# Appendix: Maxwell accommodation factor for a long molecular tube

## Premises and conventions

A straight circular tube of radius $a$ and length $L$ occupies $0<z<L$. It joins reservoir 1 at $z=0$ to reservoir 2 at $z=L$. The derivation rests on these premises.

1. Walls and reservoirs share one temperature $T$. The reservoirs send molecules of mass $m$ into the tube with the distributions $n_1M(\mathbf v)$ and $n_2M(\mathbf v)$, where $n_1,n_2$ are number densities and
$$M(\mathbf v)=\left(\frac{m}{2\pi k_BT}\right)^{3/2}e^{-mv^2/(2k_BT)},\qquad \int M\,d^3v=1 .$$
2. Molecules do not collide with each other and move in straight lines between wall collisions.
3. At each wall collision, independently of its velocity and history, a molecule is reflected diffusely with probability $f$ and specularly with probability $1-f$, where $0<f\le1$. Diffuse reflection emits molecules with a flux distribution proportional to $|v_n|M(\mathbf v)$, where $v_n$ is the velocity component normal to the wall.
4. The flow is stationary, the wall neither gains nor loses molecules on balance, and every molecule in the tube entered from one of the reservoirs.
5. The tube is long in the sense that $L/a\to\infty$ at fixed $f$.

The mean speed is $\bar v=\sqrt{8k_BT/(\pi m)}$. The conductance $C$, a volume per time, is defined by the net molecular rate from reservoir 1 to reservoir 2,
$$\dot N=C\,(n_1-n_2).$$
The component of $\mathbf v$ perpendicular to the tube axis has magnitude $v_\perp$. Velocities with $v_\perp=0$ have zero measure and do not affect the integrals.

## Reduction to one transmission function

First let both densities equal $n$. The distribution $nM$ is then stationary: it is uniform in space, specular reflection preserves it, and diffuse reflection returns the same distribution that arrives. Let $\varphi(\mathbf r,\mathbf v)$ be the fraction of molecules at $(\mathbf r,\mathbf v)$ that entered from reservoir 1. Hence $0\le\varphi\le1$.

Because molecules do not interact, the contributions of the two reservoirs add. For unequal densities the distribution is therefore
$$F=M\,[\,n_1\varphi+n_2(1-\varphi)\,].$$
The term $n_2M$ carries no net axial flux, since $M$ is even in $v_z$. Integration over a cross-section $A$ gives
$$C=\int_A dA\int d^3v\;v_z\,\varphi\,M. \tag{1}$$

The function $\varphi$ has three properties:

- It is constant along each free flight, so $\mathbf v\cdot\nabla\varphi=0$.
- It equals 1 for molecules entering at $z=0$ ($v_z>0$) and 0 for molecules entering at $z=L$ ($v_z<0$).
- At the wall, let $\mathbf v$ be an incident velocity and $\mathcal R\mathbf v$ its specular image. Let $\langle\cdot\rangle$ denote the average over incident velocities with weight $|v_n|M$. Then
$$\varphi(\mathcal R\mathbf v)=(1-f)\,\varphi(\mathbf v)+f\,\langle\varphi\rangle. \tag{2}$$

## Mean position of the next diffuse collision

Continue the tube wall to an infinite cylinder. For a molecule at $(\mathbf r,\mathbf v)$, let $s$ be the signed axial displacement up to its next wall collision. Let $\ell$ be the signed axial displacement over a complete flight from wall to wall. If the transverse projection of that flight is a chord of length $c$, then
$$\ell=\frac{v_z\,c}{v_\perp}.$$

Specular reflection from a circular cylinder preserves $v_z$, $v_\perp$ and the angle between the transverse path and the wall. It therefore preserves $c$ and $\ell$. A molecule that undergoes $k$ specular collisions before its next diffuse one advances by $s+k\ell$. The probability of this sequence is $f(1-f)^k$, and
$$q\equiv\sum_{k=0}^{\infty}k\,f(1-f)^k=\frac{1-f}{f}.$$
The mean axial coordinate of the next diffuse collision is consequently
$$g(\mathbf r,\mathbf v)=z+s+q\ell. \tag{3}$$

During a free flight $z+s$ and $\ell$ are constant, so $\mathbf v\cdot\nabla g=0$. At the wall, an incident molecule has $s=0$, while a departing one has $s=\ell$. Thus
$$g(\mathbf v)=z+q\ell,\qquad g(\mathcal R\mathbf v)=z+(1+q)\ell .$$
The average of $\ell$ vanishes because $\ell$ is odd in $v_z$ while the weight $|v_n|M$ is even. With $(1-f)(1+q)=q$, these expressions satisfy
$$g(\mathbf v)=(1-f)\,g(\mathcal R\mathbf v)+f\,\langle g\circ\mathcal R\rangle. \tag{4}$$
Here $g\circ\mathcal R$ denotes $g$ evaluated at the reflected velocity.

## Balance between the two ends

Both $\varphi$ and $g$ are constant along free flights, so $\nabla\cdot(\mathbf v\,\varphi gM)=0$. Integrate this equation over velocity and over the volume of the tube. The divergence theorem leaves contributions from the wall and the two ends.

The wall contribution is proportional to the incident average of $\varphi g$ minus the corresponding departing average. Equation (4) gives for the incident part
$$\langle\varphi g\rangle=(1-f)\langle\varphi\,(g\circ\mathcal R)\rangle+f\langle\varphi\rangle\langle g\circ\mathcal R\rangle .$$
Equation (2) gives for the departing part
$$\langle(\varphi\circ\mathcal R)(g\circ\mathcal R)\rangle=(1-f)\langle\varphi\,(g\circ\mathcal R)\rangle+f\langle\varphi\rangle\langle g\circ\mathcal R\rangle .$$
The two are equal, so the wall contribution vanishes. The end contributions must then balance:
$$\int_{z=L}dA\,d^3v\;v_z\varphi gM=\int_{z=0}dA\,d^3v\;v_z\varphi gM. \tag{5}$$

Define the non-negative distance $d=|s|+q|\ell|$. Since $s$ and $\ell$ have the sign of $v_z$,
$$v_zg=z\,v_z+|v_z|\,d .$$
Insert this into (5). The term $z\,v_z$ gives $LC$ at the outlet by (1), and zero at the inlet. Therefore
$$LC=\int_{z=0}dA\,d^3v\,|v_z|\,\varphi\,d\,M-\int_{z=L}dA\,d^3v\,|v_z|\,\varphi\,d\,M. \tag{6}$$

## The long-tube limit

Let
$$K=\int_A dA\int d^3v\,|v_z|\,d\,M. \tag{7}$$
This quantity does not depend on $L$, and its evaluation below shows that it is finite. Because $0\le\varphi\le1$, equation (6) gives $LC\le K$, and hence
$$C\le\frac{K}{L}. \tag{8}$$

To obtain the limit, subtract (6) from (7). At the inlet $1-\varphi$ vanishes for $v_z>0$, and at the outlet $\varphi$ vanishes for $v_z<0$. The difference is
$$K-LC=\int_{z=0,\;v_z<0}dA\,d^3v\,|v_z|(1-\varphi)\,d\,M+\int_{z=L,\;v_z>0}dA\,d^3v\,|v_z|\,\varphi\,d\,M. \tag{9}$$
Without the factor $d$, each integral equals $C$. At the outlet this is equation (1). At the inlet it is the entering flux minus the flux that returns to reservoir 1.

Choose a distance $D$. Where $d\le D$, replace $d$ by $D$ to bound the integrals in (9). Where $d>D$, replace $1-\varphi$ or $\varphi$ by 1. This yields
$$0\le K-LC\le 2DC+\int_{d>D}dA\,d^3v\,|v_z|\,d\,M .$$
At fixed $D$, the first term on the right tends to zero as $L\to\infty$, by (8). The remaining integral is the tail of the finite integral $K$, so it tends to zero when $D\to\infty$ is taken afterwards. Hence
$$\lim_{L\to\infty}LC=K. \tag{10}$$

## Evaluation of the limit

Fix a velocity. Its transverse direction divides the circular cross-section into parallel chords. A chord at distance $b$ from the centre has length $c(b)=2\sqrt{a^2-b^2}$. If $x$ is the remaining transverse distance to the wall, then $|s|=|v_z|x/v_\perp$. Along one chord,
$$\int_0^c x\,dx=\frac{c^2}{2},\qquad \int_0^c c\,dx=c^2 .$$
The integral of $d$ over the cross-section becomes
$$\int_A d\;dA=\frac{|v_z|}{v_\perp}\left(\frac12+q\right)\int_{-a}^{a}c(b)^2\,db .$$
The two factors are
$$\frac12+q=\frac{2-f}{2f},\qquad \int_{-a}^{a}4(a^2-b^2)\,db=\frac{16a^3}{3}.$$

The axial and transverse velocity components are independent under $M$. Their required averages are
$$\int v_z^2M\,d^3v=\frac{k_BT}{m},$$
$$\int\frac{M}{v_\perp}\,d^3v=\frac{m}{k_BT}\int_0^\infty e^{-mv_\perp^2/(2k_BT)}\,dv_\perp=\sqrt{\frac{\pi m}{2k_BT}} .$$
Their product is $\sqrt{\pi k_BT/(2m)}=\pi\bar v/4$. Thus
$$K=\frac{2-f}{2f}\cdot\frac{16a^3}{3}\cdot\frac{\pi\bar v}{4}=\frac{2-f}{f}\,\frac{2\pi a^3\bar v}{3}.$$

This is finite, as required. Equation (10) now gives the leading conductance of the long tube,
$$C_{\rm long}=\frac{K}{L}=\frac{2-f}{f}\,C_{\rm diff},\qquad C_{\rm diff}=\frac{2\pi a^3\bar v}{3L}. \tag{11}$$
At $f=1$ the factor is 1, which identifies $C_{\rm diff}$ as the fully diffuse value. The Maxwell accommodation factor is therefore $(2-f)/f$.

The length needed depends on $f$. Equation (1), evaluated at the outlet with $\varphi\le1$, also gives $C\le C_0$, where $C_0=\pi a^2\bar v/4$ is the one-way volume flow through the opening. Formula (11) can thus describe the conductance only if
$$\frac{C_{\rm long}}{C_0}=\frac{8a}{3L}\,\frac{2-f}{f}\le1. \tag{12}$$
This necessary condition demands a longer tube as $f$ decreases.

The long-tube conductance $C_{\rm long}$ is compared with the one-way volume flow $C_0$ in the figure, as a function of $L/a$ with $f$ held fixed along each curve. Lowering $f$ raises the curve and moves its crossing with the bound from $L/a=2.67$ at $f=1$ to 531 at $f=0.01$. To the left of its crossing, each curve lies above the bound, and formula (11) cannot describe the conductance there.

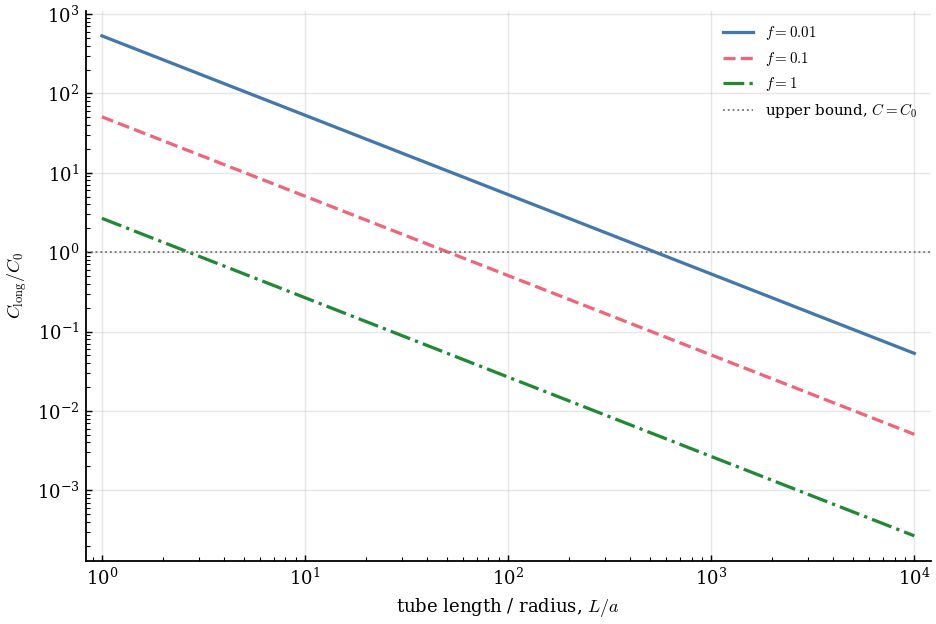

## Numerical illustration

Consider neon metered as a process gas through a fused-silica capillary. The model takes an assumed diffuse fraction $f=0.8$, a radius $a=0.05$ mm, a length $L=0.5$ m, a temperature $T=300$ K and a molecular mass of 20.18 amu. The inlet pressure is 1 Pa and the outlet density is set to zero. Collisions between molecules are excluded by premise 2.

The mean speed is $\bar v=561$ m/s. The fully diffuse long-tube conductance is
$$C_{\rm diff}=2.94 × 10⁻⁴\ \mathrm{cm^3\,s^{-1}} .$$
The accommodation factor is $(2-f)/f=1.50$, so that
$$C_{\rm long}=4.41 × 10⁻⁴\ \mathrm{cm^3\,s^{-1}} .$$
The ratio in (12) is 4.00 × 10⁻⁴, which satisfies the necessary condition. With $n_1=p_1/(k_BT)$ from the ideal-gas law, the long-tube formula gives a molecular rate of
$$\dot N=1.06 × 10¹¹\ \mathrm{s^{-1}} .$$
By (8), this rate is also an upper bound for the model capillary at its stated finite length.